# Weighing a hidden term by the swing of an ion

In a two-dimensional model crystal, ions A and B of every cell get the same push, with speed $v_0$ along $x$. With exact force constants they drift forever. Now let one contribution to A's own force constant $\Phi$ be 0.2 % too large: the nonlocal explicit term $E$, the curvature that A's nonlocal potential gives with the electron orbitals frozen. The excess ties A to a fixed point in space by a stray spring, $\delta=0.002\,E$. Follow A along the green curve.

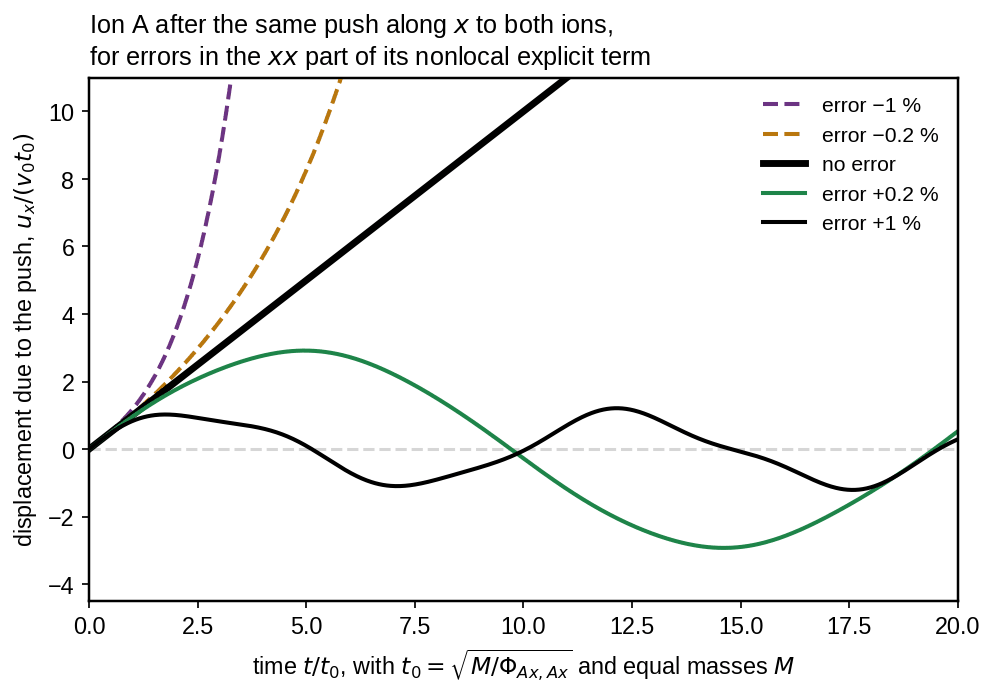

The ions don't start at equilibrium, so $u_x$ is only the extra displacement due to the push, in the harmonic approximation.

A returns to zero at $t=(9.7\pm0.1)\,t_0$. By then the spring has turned the pair's momentum from $2Mv_0$ to about $-2Mv_0$; forces between the ions cancel in this sum. Hence

$$\delta\int u_x\,dt\approx4Mv_0 .$$

The first green hump is nearly a sine arch, with area $2/\pi$ × width × height. Reading the height to $\pm0.05$ gives $(17.9\pm0.5)\,v_0t_0^2$. With $t_0^2=M/\Phi$,

$$\frac{\delta}{\Phi}\approx\frac{4}{17.9}=0.223,\qquad \frac{E}{\Phi}\approx\frac{0.223}{0.002}\approx112\pm3 .$$

An error of just 0.9 % in $E$ is therefore as large as the whole force constant.